# Branching threshold of the hydrogen–fluorine chain

## The model

A kinetics cell holds $\mathrm{H_2}$, $\mathrm{F_2}$ and $\mathrm{O_2}$, diluted in He at low pressure. A pulse creates a few F atoms at time $t=0$, and no source acts afterwards. We want the condition under which the chain they start multiplies instead of dying out. At each **Predict** prompt, write down your answer before reading on.

The model has three carriers: F, H and X. Here X stands for an HF molecule with enough vibrational energy to split $\mathrm{F_2}$. Square brackets denote number densities. We take the following mechanism as a premise, with each rate counted per carrier and per unit time.

| Carrier | Step | Rate |
|---|---|---|
| F | $\mathrm{F+H_2\to H+HF}$, giving $a_1$ X on average | $r_F=k_1[\mathrm{H_2}]$ |
| F | loss to the wall | $\ell_F$ |
| H | $\mathrm{H+F_2\to F+HF}$, giving $a_2$ X on average | $r_H=k_2[\mathrm{F_2}]$ |
| H | loss to the wall, or $\mathrm{H+O_2+He\to HO_2+He}$ | $\ell_H=w+k_4[\mathrm{O_2}][\mathrm{He}]$ |
| X | $\mathrm{X+F_2\to HF+2F}$ | $r_X=k_3[\mathrm{F_2}]$ |
| X | relaxation to unexcited HF | $\ell_X$ |

Five further premises complete the model.

1. The cell is uniform. Its temperature and the densities of $\mathrm{H_2}$, $\mathrm{F_2}$, $\mathrm{O_2}$ and He are held constant.
2. Carriers do not react with one another, so every step is first order in one carrier.
3. Unexcited HF, $\mathrm{HO_2}$ and atoms lost to the wall take no further part.
4. X is a single species, with the same behaviour whichever step made it. Each of the two atom reactions makes one HF molecule, so $a_1$ and $a_2$ lie between 0 and 1. At least one of them is positive.
5. All six rates in the table are positive.

Write the total removal rates as $\nu_F=r_F+\ell_F$, $\nu_H=r_H+\ell_H$ and $\nu_X=r_X+\ell_X$.

> **Predict.** What is the probability that a new F atom reacts with $\mathrm{H_2}$ before it is lost?

The atom is still present after a time $t$ with probability $e^{-\nu_Ft}$, and it then reacts within $dt$ with probability $r_F\,dt$. Integrating over all $t$ gives $r_F/\nu_F$. The same argument holds for H and X, so the three reaction probabilities are

$$p=\frac{r_F}{\nu_F},\qquad q=\frac{r_H}{\nu_H},\qquad b=\frac{r_X}{\nu_X}.\tag{1}$$

Each lies strictly between 0 and 1. The result to be derived is that the carrier population grows if and only if

$$\boxed{R\equiv p\,[\,q+2b\,(a_1+q\,a_2)\,]>1.}\tag{2}$$

The first route counts the descendants of one atom. The second examines the stability of the rate equations and takes nothing from the first.

## Route 1: counting descendants

### Define a generation

Call an F atom an *offspring* of an earlier F atom if it descends from that atom through H or X, with no other F atom in between. The starting atom is generation 0, its offspring are generation 1, and so on. We assume that all carriers meet their fates independently, with the probabilities $p$, $q$ and $b$. Each new HF molecule is independently excited with probability $a_1$ or $a_2$, according to the step that made it.

> **Predict.** Suppose that X could not split $\mathrm{F_2}$. Could the two atom reactions alone increase the number of carrier atoms?

They could not. Each consumes one atom and releases one, so an F atom would have one offspring with probability $pq$ and none otherwise. Any increase has to come from the step that makes two F atoms.

### Build the offspring distribution

For a random count that takes the value $k$ with probability $P_k$, define the generating function $\sum_k P_kz^k$ on $0\le z\le1$. It equals 1 at $z=1$, and its derivative there is the mean count. Two rules follow from the definition. For mutually exclusive outcomes, add the generating functions, weighted by their probabilities. For a sum of independent counts, multiply them.

Work backwards from X. It yields two F atoms with probability $b$ and none otherwise, so its generating function is $1-b+bz^2$. An HF molecule from the first atom reaction ($i=1$) or the second ($i=2$) is an X with probability $a_i$. Its generating function is therefore

$$u_i(z)=1-a_i+a_i(1-b+bz^2)=1-a_ib+a_ib\,z^2.$$

> **Predict.** Use the two rules to write the generating function of one H atom, and then that of one F atom.

An H atom is lost with probability $1-q$ and yields nothing. With probability $q$ it yields one F atom, which contributes a factor $z$, and one HF molecule, which contributes $u_2$. Hence

$$g(z)=1-q+q\,z\,u_2(z).$$

An F atom is lost with probability $1-p$. With probability $p$ it yields an HF molecule and an H atom, whose fates are independent. The generating function of its offspring is

$$f(z)=1-p+p\,u_1(z)\,g(z).\tag{3}$$

### Find the mean

At $z=1$ we have $u_i=g=1$, $u_i'=2a_ib$ and $g'=q(1+2a_2b)$. The product rule gives

$$f'(1)=p\,[\,2a_1b+q(1+2a_2b)\,]=R.\tag{4}$$

So $R$ is the mean number of offspring of one F atom. Its three terms belong to three paths.

| Path | Mean number of offspring |
|---|---|
| $\mathrm{F\to H\to F}$ | $pq$ |
| $\mathrm{F\to X\to 2F}$ | $2pa_1b$ |
| $\mathrm{F\to H\to X\to 2F}$ | $2pqa_2b$ |

The yield $a_2$ carries a factor $q$ because the H atom must react before that HF molecule exists. The yield $a_1$ carries none, because its molecule is born together with the H atom.

> **Predict.** What is the mean number of F atoms in generation $n$?

Let $Z_n$ be that number and $G_n$ its generating function, with $G_0(z)=z$. If the starting atom has $k$ offspring, each begins an independent copy of the whole process. Their descendants $n$ generations later have the generating function $G_n^k$. Averaging over $k$ gives

$$G_{n+1}(z)=f\big(G_n(z)\big).\tag{5}$$

Differentiate at $z=1$, where $G_n=1$. This gives $\langle Z_{n+1}\rangle=R\langle Z_n\rangle$, and so

$$\langle Z_n\rangle=R^n.\tag{6}$$

The mean grows without bound for $R>1$, stays constant for $R=1$ and tends to zero for $R<1$.

### Decide whether a single chain survives

> **Predict.** If $R>1$, is one F atom certain to start an endless chain?

It is not, since it has no offspring at all with probability

$$f(0)=1-p+p(1-a_1b)(1-q)>0.$$

Let $\xi_n=G_n(0)$ be the probability that generation $n$ is empty. By (5), $\xi_{n+1}=f(\xi_n)$, with $\xi_0=0$. An empty generation has empty successors, so this bounded sequence cannot decrease. Its limit, the extinction probability $\xi$, satisfies

$$\xi=f(\xi).\tag{7}$$

Because $f$ is increasing, a sequence that starts below a solution of (7) cannot pass it. Thus $\xi$ is the smallest solution in $[0,1]$.

The polynomial $f$ has no negative coefficient, and by premise 4 it has a term of degree at least 2. It is therefore strictly convex on $[0,1]$ and lies above its tangent at $z=1$. There are two cases.

- If $R\le1$, then $f(z)>1-R(1-z)\ge z$ for every $z<1$. The smallest solution is $\xi=1$, and the chain dies with probability 1.
- If $R>1$, the slope at $z=1$ exceeds 1, so $f(z)<z$ just below that point. Since $f(0)>0$, a solution lies between 0 and 1. The chain survives with probability $1-\xi>0$.

A surviving chain cannot remain small. For any fixed $N$, a generation of at most $N$ atoms is followed by an empty one with probability at least $f(0)^N$. With probability 1, a surviving chain runs this risk a finite number of times, so its $Z_n$ eventually stays above $N$.

Growth without bound therefore has a positive probability if and only if $R>1$. This completes the first derivation.

## Route 2: stability of the rate equations

### Write the balances

Now treat the carrier densities as continuous functions of time. In this route $p$, $q$ and $b$ are abbreviations for the ratios in (1), and no probability is attached to them.

> **Predict.** Write the rate of change of $[\mathrm F]$. Which term carries a factor 2?

F is removed at the total rate $\nu_F$. It is made once in each reaction of H with $\mathrm{F_2}$ and twice in each reaction of X with $\mathrm{F_2}$. With the corresponding balances for H and X,

$$\begin{aligned}
\frac{d[\mathrm F]}{dt}&=-\nu_F[\mathrm F]+r_H[\mathrm H]+2r_X[\mathrm X],\\
\frac{d[\mathrm H]}{dt}&=r_F[\mathrm F]-\nu_H[\mathrm H],\\
\frac{d[\mathrm X]}{dt}&=a_1r_F[\mathrm F]+a_2r_H[\mathrm H]-\nu_X[\mathrm X].
\end{aligned}\tag{8}$$

For the column vector $\mathbf n$ with entries $[\mathrm F]$, $[\mathrm H]$, $[\mathrm X]$, this reads $d\mathbf n/dt=M\mathbf n$, where

$$M=\begin{pmatrix}-\nu_F&r_H&2r_X\\ r_F&-\nu_H&0\\ a_1r_F&a_2r_H&-\nu_X\end{pmatrix}.$$

No off-diagonal entry is negative. A density that reaches zero therefore cannot fall further, and the densities stay non-negative.

### Form the characteristic polynomial

We seek modes proportional to $e^{\lambda t}$, so that a positive real part of $\lambda$ means growth. The allowed values are the roots of $D(\lambda)=\det(\lambda I-M)$, with $I$ the unit matrix. Expanding along the first row gives

$$\begin{aligned}D(\lambda)={}&(\lambda+\nu_F)(\lambda+\nu_H)(\lambda+\nu_X)-r_Fr_H(\lambda+\nu_X)\\&-2r_Fr_X\,[\,a_1(\lambda+\nu_H)+a_2r_H\,].\end{aligned}\tag{9}$$

> **Predict.** Write this as $\lambda^3+c_2\lambda^2+c_1\lambda+c_0$. Which coefficient vanishes when a mode neither grows nor decays?

A time-independent mode has $\lambda=0$, which requires $c_0=0$. Collect powers of $\lambda$ and substitute $r_F=p\nu_F$, $r_H=q\nu_H$ and $r_X=b\nu_X$:

$$\begin{aligned}
c_2&=\nu_F+\nu_H+\nu_X,\\
c_1&=\nu_F\nu_H(1-pq)+\nu_F\nu_X(1-2pa_1b)+\nu_H\nu_X,\\
c_0&=\nu_F\nu_H\nu_X\,(1-pq-2pa_1b-2pqa_2b)=\nu_F\nu_H\nu_X(1-R).
\end{aligned}\tag{10}$$

The combination $R$ has appeared again, this time from a determinant. We still have to show that there is growth on one side of $R=1$ and none on the other.

### Show growth for $R>1$

If $R>1$, then $D(0)=c_0<0$, while $D$ is positive for large positive $\lambda$. By the intermediate value theorem there is a real root $\lambda>0$.

> **Predict.** Could some initial mixture of carriers fail to excite this growing mode?

To find out, look for a weighted sum

$$W=[\mathrm F]+\mu_H[\mathrm H]+\mu_X[\mathrm X]$$

that obeys $dW/dt=\lambda W$. Insert (8) and match the coefficients of $[\mathrm X]$ and $[\mathrm H]$:

$$\mu_X=\frac{2r_X}{\lambda+\nu_X},\qquad \mu_H=\frac{r_H(1+a_2\mu_X)}{\lambda+\nu_H}.\tag{11}$$

Matching the coefficient of $[\mathrm F]$ requires $\lambda+\nu_F=r_F(\mu_H+a_1\mu_X)$. After multiplication by $(\lambda+\nu_H)(\lambda+\nu_X)$ this is the equation $D(\lambda)=0$, which our root satisfies. Hence

$$W(t)=W(0)\,e^{\lambda t}.\tag{12}$$

Both weights are positive for any real root greater than $-\nu_H$ and $-\nu_X$, and in particular for a positive root. Every nonzero seed then has $W(0)>0$. The total carrier density lies between $W$ divided by the largest of $1,\mu_H,\mu_X$ and $W$ divided by the smallest. It therefore grows at the exponential rate $\lambda$, whatever the composition of the seed.

### Exclude growth for $R\le1$

> **Predict.** Does $c_0>0$ by itself rule out a growing oscillation?

It does not, because a cubic with $c_0>0$ can have a complex pair of roots with a positive real part. The Routh–Hurwitz criterion settles the matter. All roots of a real cubic with leading coefficient 1 have negative real parts if and only if $c_2>0$, $c_0>0$ and $c_2c_1>c_0$.

Take $R<1$. The first two conditions follow at once from (10). The terms $pq$ and $2pa_1b$ are parts of $R$, so each is less than 1, and (10) gives $c_1>\nu_H\nu_X$. Since also $c_2>\nu_F$,

$$c_2c_1>\nu_F\nu_H\nu_X>c_0.$$

All three modes decay.

At $R=1$ the polynomial factors as $\lambda(\lambda^2+c_2\lambda+c_1)$. Both $c_2$ and $c_1$ are still positive, so two modes decay and one is constant. By (12) with $\lambda=0$, $W$ is conserved, and the densities settle to steady values.

The densities therefore grow if and only if $R>1$. This completes the second derivation.

## Using the threshold: the oxygen limit

Add $\mathrm{O_2}$ while holding the other densities, $w$, $\ell_F$ and $\ell_X$ fixed. This raises $\ell_H$ and lowers $q$, and it leaves $p$ and $b$ unchanged.

> **Predict.** Can enough oxygen stop the growth for every choice of $p$, $b$, $a_1$ and $a_2$?

Write $R=2pa_1b+pq(1+2a_2b)$. The first term contains no $q$. If $2pa_1b\ge1$, then $R>1$ at every oxygen density, because the path $\mathrm{F\to X\to2F}$ sustains the chain without H. Otherwise $R=1$ at

$$q_c=\frac{1-2pa_1b}{p\,(1+2a_2b)}.$$

Solving $q=q_c$ for the oxygen density gives

$$[\mathrm{O_2}]_c=\frac{r_H\,(1/q_c-1)-w}{k_4[\mathrm{He}]}.\tag{13}$$

The carriers multiply below this density and decay above it. A negative value means that they decay even without oxygen.

Take a cell at 300 K with He at 3 × 10¹⁷ cm⁻³, $\mathrm{H_2}$ at 10¹⁵ cm⁻³ and $\mathrm{F_2}$ at 10¹⁵ cm⁻³. By the ideal gas law, its pressure before oxygen is added is 1250 Pa. All the kinetic parameters below are assumed, so the results belong to this model.

| Parameter | Assumed value |
|---|---|
| $k_1$ | 2 × 10⁻¹¹ cm³ s⁻¹ |
| $k_2$ | 2 × 10⁻¹² cm³ s⁻¹ |
| $k_3$ | 10⁻¹⁴ cm³ s⁻¹ |
| $k_4$ | 2 × 10⁻³² cm⁶ s⁻¹ |
| $\ell_F$ | 10 s⁻¹ |
| $w$ | 20 s⁻¹ |
| $\ell_X$ | 500 s⁻¹ |
| $a_1$ | 0.1 |
| $a_2$ | 0.6 |

Equation (1) gives $p$ = 0.9995 and $b$ = 0.0196. Then $q_c$ = 0.9737, and (13) puts the oxygen limit at 5.68 × 10¹⁵ cm⁻³.

> **Predict.** Compare cells with no oxygen, with 3 × 10¹⁵ cm⁻³ and with 10¹⁶ cm⁻³. In which is $\lambda$ positive, and in which can a single chain survive?

The first two lie below the limit and the third lies above it. The table gives the survival probability from (7) and the rate $\lambda$ in (12), found as a root of (9).

| $[\mathrm{O_2}]$ (cm⁻³) | $q$ | $R$ | $1-\xi$ | $\lambda$ (s⁻¹) |
|---|---|---|---|---|
| 0 | 0.9901 | 1.0168 | 0.493 | 28.3 |
| 3 × 10¹⁵ | 0.9814 | 1.0079 | 0.209 | 13.3 |
| 10¹⁶ | 0.9615 | 0.9876 | 0 | −21.3 |

A seed of $N$ atoms starts $N$ independent chains, which all die with probability $\xi^N$. For 20 atoms in the second cell, this probability is 0.0093.

## What each route assumes

**Both routes** use the mechanism and the five premises. Equation (2) is thus a criterion for carrier growth in a uniform, isothermal mixture with fixed reactant densities and no reactions between carriers.

**Route 1** assumes discrete carriers with independent fates, governed by the same probabilities in every generation. Independence is what allows the products in (3) and (5). The argument uses no distribution of waiting times, so it holds for any such distribution in which each carrier meets its fate in a finite time. Constant rates enter when (1) is used to evaluate $p$, $q$ and $b$. The route yields the threshold, the growth per generation and the extinction probability.

**Route 2** assumes continuous densities and removal rates that do not depend on the age of a carrier. It uses $a_1$ and $a_2$ as mean yields and needs no joint distribution for the fates of the products. Since each step is first order, (8) also describes the mean densities of a population of discrete carriers. The route yields the threshold and the growth per unit time.

> **Predict.** In the oxygen-free cell, divide both $r_X$ and $\ell_X$ by 10. Which of $R$, $\xi$ and $\lambda$ changes?

The ratio $b$ is unchanged, so $f$, $R$ and $\xi$ are unchanged too. Equation (9) contains the rates themselves, and $\lambda$ falls from 28.3 s⁻¹ to 17.9 s⁻¹. The three probabilities and two yields fix the threshold, but they do not fix the speed of growth.

Compared with the original cell, the cell with $r_X$ and $\ell_X$ divided by 10 has slower growth below the oxygen limit and slower decay above it. The plot shows the largest root $\lambda$ of (9) against the oxygen density for both, with all other parameters held at the values given above. The two curves cross zero together at $[\mathrm{O_2}]_c$ = 5.68 × 10¹⁵ cm⁻³, where $R=1$.

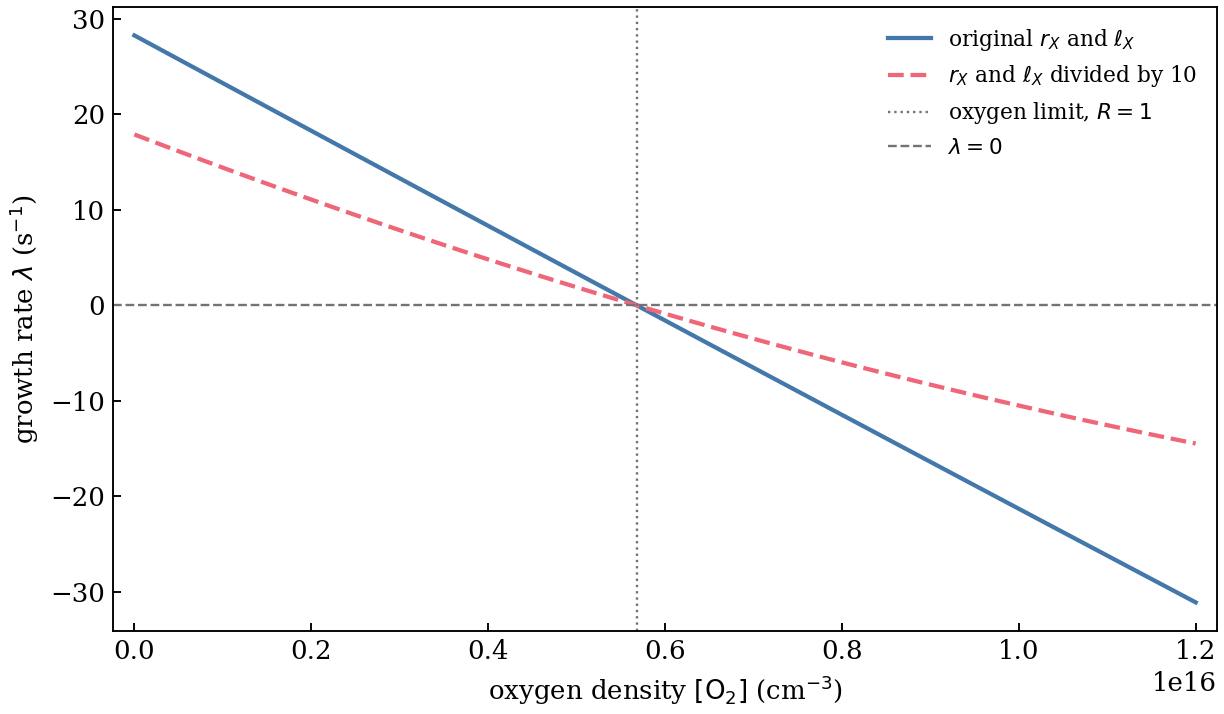

> **Predict.** At $R=1$, Route 1 gives extinction with probability 1, while Route 2 gives steady densities. Do they contradict each other?

They do not, because the densities are means. At $R=1$, equation (6) gives $\langle Z_n\rangle=1$, while the probability $1-\xi_n$ of a non-empty generation tends to zero. The mean size of the chains still alive is then $1/(1-\xi_n)$, which grows without bound. Ever fewer chains carry the same mean.

> **Predict.** For $R<1$, how many F atoms appear in total per seed atom, the seed included? Obtain the answer by each route.

Route 1 sums (6) over all generations:

$$\sum_{n=0}^{\infty}R^n=\frac1{1-R}.$$

In Route 2 every F atom is eventually removed, so the total per unit volume is $\nu_F\int_0^\infty[\mathrm F]\,dt$. Integrating (8) over all time gives $\int_0^\infty\mathbf n\,dt=-M^{-1}\mathbf n(0)$. The first diagonal entry of $-M^{-1}$ is the cofactor $\nu_H\nu_X$ divided by $c_0$. For a seed of F atoms with density $[\mathrm F]_0$,

$$\frac{\nu_F}{[\mathrm F]_0}\int_0^\infty[\mathrm F]\,dt=\frac{\nu_F\nu_H\nu_X}{c_0}=\frac1{1-R}.$$

The two routes give the same total, which is 80.6 atoms per seed atom in the third cell. It diverges as $p[q+2b(a_1+qa_2)]$ approaches 1 from below.